Dear colleague,

Three ultrasonic readings at the critical point of a binary mixture determine a critical amplitude, a background and the ratio $x=\alpha/(z\nu)$, where $\alpha$, $\nu$ and $z$ are the specific-heat, correlation-length and dynamic exponents. Take the following values, made for this exercise in the manner of a spectrum of isobutyric acid and water at critical composition and temperature. Here $y=\alpha_s/f^2$, with $\alpha_s$ the amplitude attenuation coefficient and $f=\omega/2\pi$ the frequency.

\begin{center}
\begin{tabular}{lcccc}
Reading $i$ & 1 & 2 & 3 & 4 \\
\hline
$f_i$ (MHz) & 0.5 & 5 & 50 & 15 \\
$y_i$ (m$^{-1}$\,MHz$^{-2}$) & 14.8 & 1.39 & 0.209 & 0.498
\end{tabular}
\end{center}

Each $y_i$ has an independent relative standard error $\sigma=1\,\%$, and the frequencies are taken as free of error. I reserve the fourth reading as a check.

To interpret them we need the sound speed. At fixed composition and pressure $P$, put $\theta=T-T_c(P)$ and $t=\theta/T_c\ge0$, and take the Gibbs energy per unit mass to be
\begin{equation}
G=G_0(P)-s_c(P)\,\theta+\phi(\theta),
\end{equation}
with $s_c$ and $T_c$ linear in $P$. With primes for derivatives, the entropy is $s=s_c-\phi'$, the volume is $v=1/\rho=G_0'-s_c'\theta+T_c's$, and the isobaric specific heat is $C=-T\phi''$. At constant entropy $d\theta/dP=-Ts_c'/C$, so $(\partial v/\partial P)_s=G_0''+Ts_c'^2/C$. The adiabatic speed obeys $u^{-2}=-\rho^2(\partial v/\partial P)_s$. Evaluating the smooth factors at the critical point gives
\begin{equation}\label{speed}
\frac{1}{u^2}=\frac{1}{u_0^2}+\frac{g^2}{T_c}\left(\frac{1}{C_b}-\frac{1}{C}\right),\qquad g=\rho T_c s_c',
\end{equation}
where $C_b$ is the constant background of $C$ and $u_0$ is the speed at $C=C_b$.

For a wave $e^{i(kX-\omega\tau)}$ in position $X$ and time $\tau$, we have $k=\omega/u$ and $\alpha_s=\mathrm{Im}\,k$. My dynamic premise is that (\ref{speed}) holds with $C$ replaced by
\begin{equation}\label{scaling}
C(t,\omega)=C_b+At^{-\alpha}F(\omega/\Gamma),\qquad \Gamma=\Gamma_0t^{z\nu},\qquad F(0)=1,
\end{equation}
where $\Gamma$ is the relaxation rate of the fluctuations. For the critical part to have a finite, nonzero limit as $t\to0$, $F(\Omega)$ must fall as $\Omega^{-x}$ at large $\Omega$. A causal, real response is analytic in the upper half of the $\omega$ plane and real on the imaginary axis there, which fixes the phase:
\begin{equation}\label{critical}
C(0,\omega)=C_b+C_1(-if/f_1)^{-x}=C_b+C_1(f/f_1)^{-x}e^{i\pi x/2},
\end{equation}
with $C_1>0$ for a damped wave.

Suppose that $f\ge f_1$ and that $\epsilon=C_1/C_b$ and $\eta=g^2u_0^2C_1/(T_cC_b^2)$ are small. To first order, $u_0/u=1+\frac12\eta(-if/f_1)^{-x}$, whose imaginary part gives $\alpha_s/\omega^2\propto\omega^{-1-\alpha/(z\nu)}$. Adding a noncritical attenuation, assumed to be $Bf^2$, we obtain
\begin{equation}\label{model}
y=S\left(\frac{f}{f_1}\right)^{-1-x}+B,\qquad S=\frac{\pi\eta\sin(\pi x/2)}{u_0f_1}.
\end{equation}

Now invert this. The first three frequencies rise by a common ratio $r=10$. The differences $D_1=y_1-y_2$ and $D_2=y_2-y_3$ are free of $B$, and $D_1/D_2=r^{1+x}$. Hence
\begin{equation}\label{inverse}
x=\frac{\ln(D_1/D_2)}{\ln r}-1,\qquad B=\frac{y_1y_3-y_2^2}{D_1-D_2},\qquad S=y_1-B.
\end{equation}
A calibration factor common to all readings cancels in $x$, and a common offset goes entirely into $B$.

Differentiating (\ref{inverse}) carries small errors $\delta y_i$ through:
\begin{equation}\label{dx}
\delta x=\frac{1}{\ln r}\left[\frac{\delta y_1}{D_1}-\left(\frac{1}{D_1}+\frac{1}{D_2}\right)\delta y_2+\frac{\delta y_3}{D_2}\right],
\end{equation}
\begin{equation}\label{dB}
\delta B=\frac{D_2^2\,\delta y_1-2D_1D_2\,\delta y_2+D_1^2\,\delta y_3}{(D_1-D_2)^2},\qquad \delta S=\delta y_1-\delta B.
\end{equation}
Since the readings are independent, any error of the form $\sum_i c_i\,\delta y_i$ has variance $\sigma^2\sum_i c_i^2y_i^2$. The results are
\begin{equation}
x=0.0552\pm0.0074,\qquad S=14.71\pm0.15,\qquad B=0.095\pm0.004,
\end{equation}
with $S$ and $B$ in m$^{-1}$\,MHz$^{-2}$. In these units (\ref{model}) predicts $y_4=0.501$, within one standard error of the reserved reading.

The spectrum falls along a line of slope $-(1+x)$ on logarithmic axes and then levels off toward $B$, which equals the critical part near 59 MHz. The curve is (\ref{model}) with these values of $x$, $S$ and $B$, drawn with its two terms shown separately. It passes through the first three readings by construction, so only the reserved one at 15 MHz tests it.

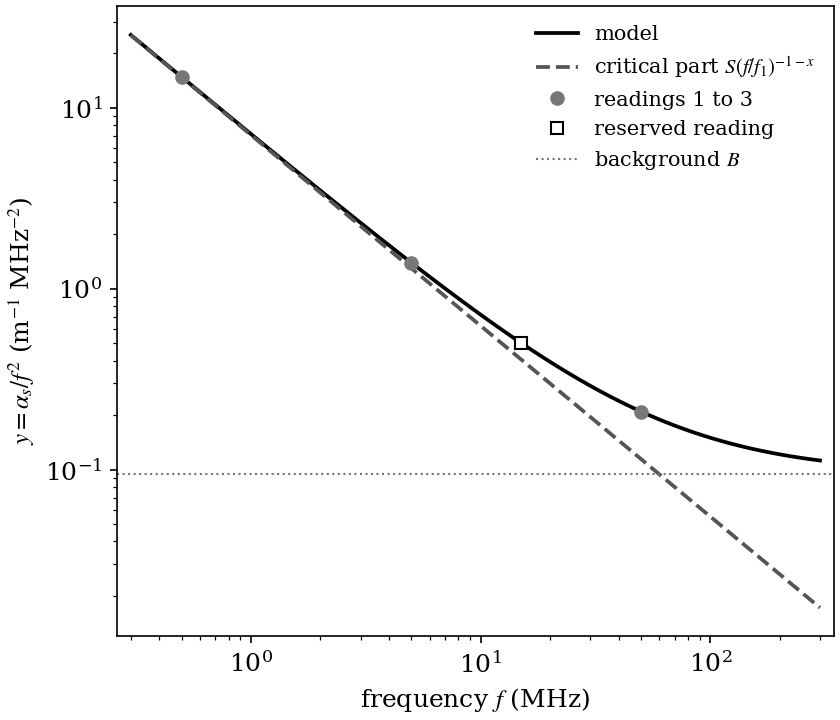

The amplitude $S$ contains the product $g^2C_1$, so finding the coupling takes further input. For a model mixture I assume $T_c=300$~K, $u_0=1500$~m/s, $C_b=4000$~J/(kg\,K) and $C_1=80$~J/(kg\,K). Then $\epsilon=0.020$, and (\ref{model}) gives $\eta=0.041$. With the assumed values held fixed,
\begin{equation}
\frac{\delta g}{g}=\frac{\delta S}{2S}-\frac{\pi}{4}\cot\left(\frac{\pi x}{2}\right)\delta x.
\end{equation}
Because $\delta S$ and $\delta x$ come from the same readings, you must insert (\ref{dx}) and (\ref{dB}) and collect each $\delta y_i$ before squaring. The model's coupling is then $|g|=1.04\pm0.07$.

To measure the error of the first-order expansion, I put these parameters into (\ref{speed}) and (\ref{critical}) without expanding, add $B$ to the resulting $\alpha_s/f^2$, and apply (\ref{inverse}) again. The exponent comes back lower by 0.0030, which is less than its standard error.

The same $x$ yields predictions for a pure fluid at its critical density, where thermodynamics gives
\begin{equation}
u^2=\left(\frac{\partial P}{\partial\rho}\right)_T+\frac{K}{C_V},\qquad K=\frac{T}{\rho^2}\left(\frac{\partial P}{\partial T}\right)_\rho^2.
\end{equation}
As premises, I drop the first term, hold $K$ constant, and give the isochoric specific heat $C_V$ the form (\ref{scaling}) with the same exponents and $C_b=0$. For $\omega\ll\Gamma$, assume $F(\Omega)\simeq1+ia\Omega$ with $a>0$. The bulk viscosity $\zeta$, defined by $u^2\simeq u^2(\omega=0)-i\omega\zeta/\rho$, is then
\begin{equation}
\zeta=\frac{\rho Ka}{A\Gamma_0}\,t^{-(z\nu-\alpha)}.
\end{equation}
For an assumed $\alpha=0.11$, the exponent is $z\nu-\alpha=\alpha(1/x-1)=1.88\pm0.27$, its error being $-\alpha\,\delta x/x^2$.

In the opposite limit $\omega\gg\Gamma$, the wavenumber $k=\omega\sqrt{C_V/K}$ has the phase $\pi x/4$. The attenuation per wavelength therefore tends to a value independent of frequency and of $K$:
\begin{equation}
\alpha_\lambda=2\pi\frac{\mathrm{Im}\,k}{\mathrm{Re}\,k}=2\pi\tan\frac{\pi x}{4}\simeq\frac{\pi^2\alpha}{2z\nu},
\end{equation}
the last form holding to first order in $x$. With $\delta\alpha_\lambda=\frac12\pi^2\sec^2(\pi x/4)\,\delta x$, the mixture readings predict $\alpha_\lambda=0.27\pm0.04$ for the model pure fluid.

With best regards,

Your colleague in theory